# Parity selection rules and the quadratic Stark shift

## Conventions and the claim

A particle of charge $-e$, with $e>0$, has the Hamiltonian $H_0$ and the dipole operator $\mathbf d=-e\mathbf r$, where $\mathbf r$ is measured from the centre of inversion. Spin is left out. The spectrum of $H_0$ is taken to be discrete, with complete orthonormal eigenstates $|n\rangle$ and energies $E_n$; the label $0$ marks the ground state. A uniform static electric field $F$ along $z$ changes the Hamiltonian to

$$H(F)=H_0-Fd_z. \tag{1}$$

The parity operator acts as $(P\psi)(\mathbf r)=\psi(-\mathbf r)$, so $P^\dagger=P$ and $P^2=1$. Its eigenvalues are $\sigma=+1$ (even) and $\sigma=-1$ (odd). A vector operator is called *polar*, written $\mathbf V$, or *axial*, written $\mathbf A$, according to

$$P\mathbf VP=-\mathbf V,\qquad P\mathbf AP=+\mathbf A. \tag{2}$$

> **Predict.** To which class do $\mathbf r$, $\mathbf p=-i\hbar\nabla$ and $\mathbf L=\mathbf r\times\mathbf p$ belong?

Inversion reverses each coordinate and each first derivative. Hence $\mathbf r$, $\mathbf p$ and $\mathbf d$ are polar. In $\mathbf L$ the two signs cancel, so it is axial.

For $[H_0,P]=0$, four statements are to be proved.

1. A nondegenerate eigenstate has definite parity.
2. Between states of definite parity, a polar vector has zero matrix elements if the parities are equal, and an axial vector has zero matrix elements if they are opposite. For $\mathbf d$ this is the **Laporte rule**.
3. A nondegenerate eigenstate has $\langle n|\mathbf d|n\rangle=0$.
4. Its energy in a weak field defines a polarizability $\alpha_n$ through

$$E_n(F)=E_n-\tfrac12\alpha_nF^2+O(F^4),\qquad \alpha_n=2\sum_{m\ne n}\frac{|\langle m|d_z|n\rangle|^2}{E_m-E_n}. \tag{3}$$

## Route A: operator algebra and a power series

### A1. The parity of an eigenstate

> **Predict.** If $|n\rangle$ has the energy $E_n$, what is the energy of $P|n\rangle$?

The commutation relation gives $H_0P|n\rangle=PH_0|n\rangle=E_nP|n\rangle$, so the energy is the same. A nondegenerate level has a one-dimensional eigenspace, which forces $P|n\rangle=\sigma_n|n\rangle$. Applying $P$ again gives $\sigma_n^2=1$. This proves statement 1.

In a degenerate level, $P$ maps the eigenspace into itself and can be diagonalised there. We therefore choose the whole basis to have definite parities.

### A2. The selection rules

> **Predict.** Put (2) between $\langle m|$ and $|n\rangle$, and let each $P$ act on the state next to it. Which factor appears?

Each $P$ yields the parity of its state, so

$$\langle m|\mathbf V|n\rangle=-\langle m|P\mathbf VP|n\rangle=-\sigma_m\sigma_n\langle m|\mathbf V|n\rangle .$$

The same step for $\mathbf A$ has no minus sign. Thus

$$(1+\sigma_m\sigma_n)\langle m|\mathbf V|n\rangle=0,\qquad(1-\sigma_m\sigma_n)\langle m|\mathbf A|n\rangle=0. \tag{4}$$

For equal parities the first bracket is nonzero, so the polar element vanishes. For opposite parities the second bracket is nonzero, so the axial element vanishes. This proves statement 2. Setting $m=n$ and $\mathbf V=\mathbf d$ proves statement 3.

In a central potential, a state with the spherical harmonic $Y_{lM}$ has parity $(-1)^l$. Equation (4) then forbids s–s, p–p and s–d dipole elements, and it places no restriction on s–p elements.

### A3. The shift, order by order

Assume that the eigenvalue and eigenvector of (1) have power series in $F$:

$$E_n(F)=E_n+F\varepsilon_1+F^2\varepsilon_2+\dots,\qquad |n(F)\rangle=|n\rangle+F|n_1\rangle+F^2|n_2\rangle+\dots$$

Fix the normalisation by $\langle n|n(F)\rangle=1$, so that the corrections are orthogonal to $|n\rangle$. The first and second powers of $F$ in the eigenvalue equation give

$$(H_0-E_n)|n_1\rangle=(d_z+\varepsilon_1)|n\rangle, \tag{5}$$

$$(H_0-E_n)|n_2\rangle=(d_z+\varepsilon_1)|n_1\rangle+\varepsilon_2|n\rangle. \tag{6}$$

> **Predict.** What does projection onto $\langle n|$ do to the left sides, and what follows for $\varepsilon_1$?

Both left sides become zero. Equation (5) gives $\varepsilon_1=-\langle n|d_z|n\rangle$, which vanishes by statement 3. Projecting (5) onto each of the other states gives

$$|n_1\rangle=\sum_{m\ne n}|m\rangle\frac{\langle m|d_z|n\rangle}{E_m-E_n},$$

where nondegeneracy keeps the denominators from vanishing. Projecting (6) onto $\langle n|$ now yields

$$\varepsilon_2=-\langle n|d_z|n_1\rangle=-\sum_{m\ne n}\frac{|\langle m|d_z|n\rangle|^2}{E_m-E_n}=-\tfrac12\alpha_n .$$

By (4), the states with the same parity as $|n\rangle$ drop out of this sum.

### A4. The next order

> **Predict.** Can there be a term in $F^3$? Consider $PH(F)P$ before calculating anything.

Equations (1) and (2) give $PH(F)P=H(-F)$, so the two Hamiltonians have the same spectrum. For small $F$ each has a single eigenvalue near the isolated level $E_n$, and therefore $E_n(F)=E_n(-F)$. All odd powers vanish, which completes statement 4.

To first order the induced dipole moment is $\langle d_z\rangle=2F\,\mathrm{Re}\langle n|d_z|n_1\rangle=\alpha_nF$. For the ground state all denominators are positive, so $\alpha_0>0$: the dipole points along the field and the energy falls.

## Route B: folded integrals and variational bounds

This route starts from the Schrödinger equation for a mass $\mu$,

$$-\frac{\hbar^2}{2\mu}\nabla^2\psi+U(\mathbf r)\psi=E\psi,\qquad U(-\mathbf r)=U(\mathbf r). \tag{7}$$

The potential is real and bounded. The particle is confined to a bounded, connected region $\Omega$ that is symmetric under inversion and lies within $|z|\le a$, and $\psi=0$ on its boundary.

### B1. Even and odd solutions

> **Predict.** If $\psi(\mathbf r)$ solves (7), do its even and odd parts solve it separately?

They do. Two differentiations of $\psi(-\mathbf r)$ produce two minus signs, while $U$ and the boundary are unchanged. Hence $\psi(-\mathbf r)$ is a solution with the same energy, and so are

$$\psi_\pm(\mathbf r)=\tfrac12\left[\psi(\mathbf r)\pm\psi(-\mathbf r)\right].$$

A nonzero even function and a nonzero odd function are linearly independent. In a nondegenerate level one of the two must therefore vanish, which is statement 1.

### B2. Folding the integrals

Pair each point with its inverse. For any integrand $G$,

$$\int_\Omega G\,d^3r=\int_{\Omega,\;z>0}\left[G(\mathbf r)+G(-\mathbf r)\right]d^3r,$$

so an odd integrand gives zero.

> **Predict.** What happens to the parity of a function when it is multiplied by a coordinate or differentiated once?

Either operation exchanges even and odd. A polar vector built from $\mathbf r$ and $\nabla$ has an odd number of these factors in each term, and an axial vector has an even number. The integrand $\psi_m^*\mathbf V\psi_n$ is thus odd when the two states have equal parity, and $\psi_m^*\mathbf A\psi_n$ is odd when they have opposite parity. This is statement 2.

The density $|\psi_n|^2$ of a nondegenerate state is even, so $\mathbf r|\psi_n|^2$ integrates to zero. This is statement 3.

### B3. A response function

We derive statement 4 for the ground state. By the nodeless ground-state theorem for (7) in a connected region, $\psi_0$ is nondegenerate and can be chosen positive, so it is even. Let $\Delta>0$ be the gap to the next level. Since $H(F)$ is real, real functions suffice from here on. Define

$$K(f,g)=\langle f|H_0-E_0|g\rangle,\qquad K[f]=K(f,f),\qquad \eta=\frac{ea|F|}{\Delta}.$$

The form $K$ is symmetric and non-negative, so it obeys the Cauchy–Schwarz inequality. The gap and the size of the region supply two more inequalities:

$$K[f]\ge\Delta\|f\|^2\ \text{ for } f\perp\psi_0,\qquad |\langle f|d_z|g\rangle|\le ea\,\|f\|\,\|g\|. \tag{8}$$

Now seek a function $u$, orthogonal to $\psi_0$ and zero on the boundary, with

$$(H_0-E_0)u=d_z\psi_0. \tag{9}$$

> **Predict.** What condition must the right side satisfy for $u$ to exist?

By the Fredholm alternative it must be orthogonal to $\psi_0$. That is the vanishing of the dipole moment, proved in B2. The right side is odd, so the even part of $u$ solves the homogeneous equation and is a multiple of $\psi_0$. Orthogonality removes it, and $u$ is odd.

Equations (8) and (9) give $\Delta\|u\|^2\le K[u]=\langle u|d_z|\psi_0\rangle\le ea\|u\|$. Consequently $F^2\|u\|^2\le\eta^2$.

### B4. An upper bound

By the Rayleigh–Ritz principle, the shift $\delta E=E_0(F)-E_0$ is the minimum of the expectation value of $H(F)-E_0$ over normalised functions.

> **Predict.** For the trial function $\psi_0+Fu$, which terms does folding remove?

It removes $\langle\psi_0|d_z|\psi_0\rangle$ and $\langle u|d_z|u\rangle$. The remaining terms give

$$\delta E\le\frac{F^2K[u]-2F^2\langle u|d_z|\psi_0\rangle}{1+F^2\|u\|^2}=-\frac{F^2K[u]}{1+F^2\|u\|^2}\le-\frac{F^2K[u]}{1+\eta^2}.$$

### B5. A lower bound

A lower bound must cover every normalised function. Write such a function as $c\psi_0+g_++g_-$, where $g_+$ is even and orthogonal to $\psi_0$, $g_-$ is odd, and $|c|\le1$. By folding and by (9), its expectation value of $H(F)-E_0$ is

$$Q=K[g_+]+K[g_-]-2Fc\,K(u,g_-)-2F\langle g_+|d_z|g_-\rangle .$$

Put $k_\pm=\sqrt{K[g_\pm]}$ and $b=|F|\sqrt{K[u]}$. The Cauchy–Schwarz inequality bounds the magnitude of the third term by $2bk_-$, and (8) bounds that of the fourth by $2\eta k_+k_-$. Therefore

$$Q\ge k_+^2+k_-^2-2\eta k_+k_--2bk_- .$$

> **Predict.** Complete the square, first in $k_+$ and then in $k_-$. For which $\eta$ is there a minimum?

The right side equals

$$(k_+-\eta k_-)^2+(1-\eta^2)\left(k_--\frac{b}{1-\eta^2}\right)^2-\frac{b^2}{1-\eta^2}.$$

For $\eta<1$ the first two terms are non-negative, so the last term is a lower bound. With $\alpha_0$ defined by $K[u]=\tfrac12\alpha_0$, the two bounds read

$$-\frac{\alpha_0F^2}{2(1-\eta^2)}\le\delta E\le-\frac{\alpha_0F^2}{2(1+\eta^2)},\qquad \eta<1. \tag{10}$$

Since $\eta^2$ is proportional to $F^2$, both bounds equal $-\tfrac12\alpha_0F^2+O(F^4)$, and so does the shift between them.

Finally, expand $u$ in eigenfunctions. By (9) its coefficients are $\langle m|d_z|0\rangle/(E_m-E_0)$ for $m\ne0$, so

$$\alpha_0=2\langle\psi_0|d_z|u\rangle=2\sum_{m\ne0}\frac{|\langle m|d_z|0\rangle|^2}{E_m-E_0}.$$

This is statement 4 for the ground state.

## Both routes for an s state dominated by one p level

Take a model semiconductor dot: one electron with an isotropic effective mass $\mu$ in a hard-walled sphere of radius $a$, with $U=0$ inside. The field $F$ is the uniform field within the sphere. The assumed parameters are $a=$ 3 nm and $\mu=$ 0.2 $m_e$, and all numbers below belong to this model.

With $x=r/a$ and $E_\star=\hbar^2/(2\mu a^2)$, write the eigenfunctions as $a^{-3/2}f(x)Y_{lM}/x$. The radial equation is

$$-f''+\frac{l(l+1)}{x^2}f=\frac{E}{E_\star}f,\qquad f(0)=f(1)=0.$$

The ground state is an s state with $f_0=\sqrt2\sin\pi x$ and $E_0=\pi^2E_\star$. The normalised p functions, with energies $\xi_j^2E_\star$, are

$$f_j=\frac{\sqrt2}{\sin\xi_j}\left(\frac{\sin\xi_jx}{\xi_jx}-\cos\xi_jx\right),\qquad\tan\xi_j=\xi_j,$$

where $\xi_1<\xi_2<\dots$ are the positive roots.

### The sum over states

> **Predict.** Parity admits every odd $l$ in the sum (3). Which of these states contribute?

The function $z\psi_0$ has the angular dependence $\cos\theta\propto Y_{10}$. Orthogonality of the spherical harmonics thus selects the p states with $M=0$, with the angular factor $1/\sqrt3$. For the radial factor use

$$S(\xi)=\int_0^1\sin\xi x\,\sin\pi x\,dx=\frac{\pi\sin\xi}{\pi^2-\xi^2}.$$

Differentiating under the integral and using $\tan\xi_j=\xi_j$ gives

$$\int_0^1f_j\,x\,f_0\,dx=\frac{2}{\sin\xi_j}\left[\frac{S(\xi_j)}{\xi_j}-S'(\xi_j)\right]=-\frac{4\pi\xi_j}{(\xi_j^2-\pi^2)^2}.$$

Equation (3) becomes

$$\alpha_0=\frac23(4\pi)^2\,\frac{e^2a^2}{E_\star}\sum_{j\ge1}\frac{\xi_j^2}{(\xi_j^2-\pi^2)^5}. \tag{11}$$

### The response function

In (9) substitute

$$u=-\frac{ea}{E_\star}\,\frac{w(x)\cos\theta}{x\sqrt{2\pi a^3}},\qquad\text{which gives}\qquad -w''+\frac{2w}{x^2}-\pi^2w=x\sin\pi x .$$

A particular solution is $x^2\cos(\pi x)/(4\pi)$. Adding the regular homogeneous solution so that $w(1)=0$ yields

$$w=\frac1{4\pi}\left[(x^2-1)\cos\pi x+\frac{\sin\pi x}{\pi x}\right].$$

The angular integral of $\cos^2\theta$ is $4\pi/3$, so $\alpha_0=2\langle\psi_0|d_z|u\rangle$ becomes

$$\alpha_0=\frac43\,\frac{e^2a^2}{E_\star}\int_0^1x\,w\sin\pi x\,dx=\left(\frac1{6\pi^2}+\frac1{8\pi^4}\right)\frac{e^2a^2}{E_\star}. \tag{12}$$

> **Predict.** The terms of (11) fall as $\xi_j^{-8}$ for large $j$. What share of (12) does the lowest p level supply?

| $j$ | $\xi_j$ | Excitation energy (eV) | Share of $\alpha_0$ (%) |
|---|---|---|---|
| 1 | 4.493 | 0.218 | 99.88 |
| 2 | 7.725 | 1.05 | 0.11 |
| 3 | 10.90 | 2.31 | 0.0045 |

The lowest p level dominates. In units of $e^2a^2/E_\star$, the first six terms of (11) add up to 0.018170, and (12) gives 0.018170.

### The shift and its bounds

The centrifugal term raises the levels as $l$ grows, and the second s level, $4\pi^2E_\star$, lies above the first p level. The gap is therefore $\Delta=(\xi_1^2-\pi^2)E_\star$.

The model has $E_\star=$ 21.2 meV, $\Delta=$ 218 meV and $\alpha_0/e^2=$ 7.73 nm²/eV. At $F=$ 0.01 V/nm the quadratic shift is −0.386 meV. Here $\eta=$ 0.137, so (10) places the full shift, with all orders included, between −0.394 meV and −0.379 meV.

The two bounds (10) close in on the parabola $-\tfrac12\alpha_0F^2$ at weak field and spread apart as $F$ grows, as the plot of the shift shows for $a=$ 3 nm and $\mu=$ 0.2 $m_e$. The lower bound diverges at $\eta=1$, which corresponds to $F=$ 0.0728 V/nm, beyond the plotted range. For comparison, the shift found by diagonalising $H(F)$ among five $M=0$ states (the two lowest s, the two lowest p and the lowest d) stays between the bounds and much closer to the parabola than either.

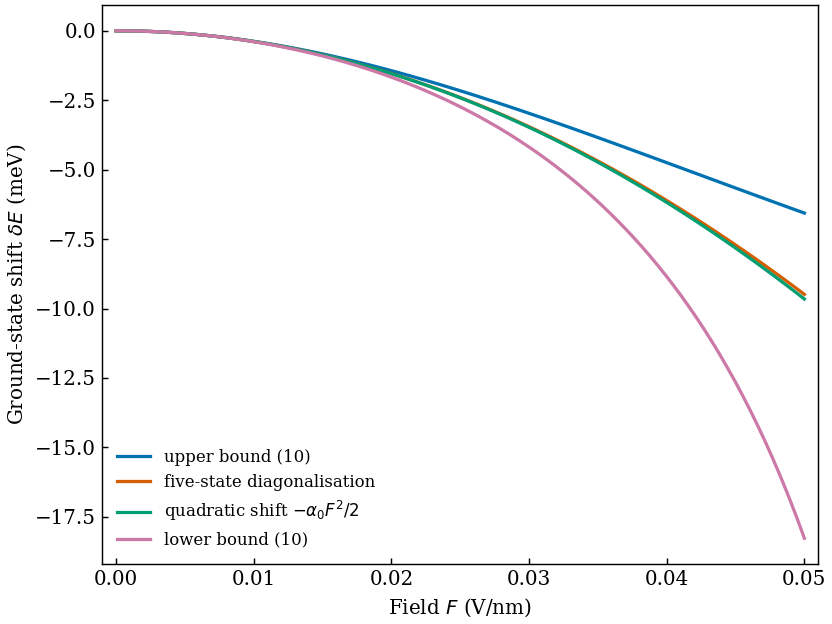

## What each route assumes

**Route A** uses the algebra of $P$, the relation $[H_0,P]=0$ and the transformation laws (2). It needs no particular form of the Hamiltonian. Its Stark formula holds for any isolated nondegenerate level, provided that the power series in A3 exist. For bounded $d_z$ the Kato–Rellich theorem guarantees them at sufficiently small $F$.

**Route B** uses the local equation (7), an even potential and a symmetric bounded region. Its selection rules cover operators built from $\mathbf r$ and $\nabla$. Its Stark formula rests on the minimum principle, so it is derived for the ground state, with $\eta<1$. It assumes no power series and yields the bounds (10) at finite field.

**Both routes** use nondegeneracy to pass from a symmetric Hamiltonian to a state of definite parity.

> **Predict.** Does the shift remain quadratic if an even and an odd state have the same energy?

Take a two-state model with an even state at energy zero, an odd state at energy $\delta\ge0$, and a real dipole element $q\ne0$ between them:

$$H(F)=\begin{pmatrix}0&-Fq\\-Fq&\delta\end{pmatrix},\qquad E_{\rm low}=\frac\delta2-\sqrt{\frac{\delta^2}{4}+F^2q^2}.$$

For $\delta>0$ the leading term is $-F^2q^2/\delta$, which is (3) with $\alpha=2q^2/\delta$. For $\delta=0$ the energy is $-|Fq|$, linear in the magnitude of the field. The normalised sum and difference of the two states are then eigenstates of $H_0$ with dipole moments $\pm q$, although $[H_0,P]=0$ still holds. Nondegeneracy therefore cannot be dropped from statements 1, 3 and 4.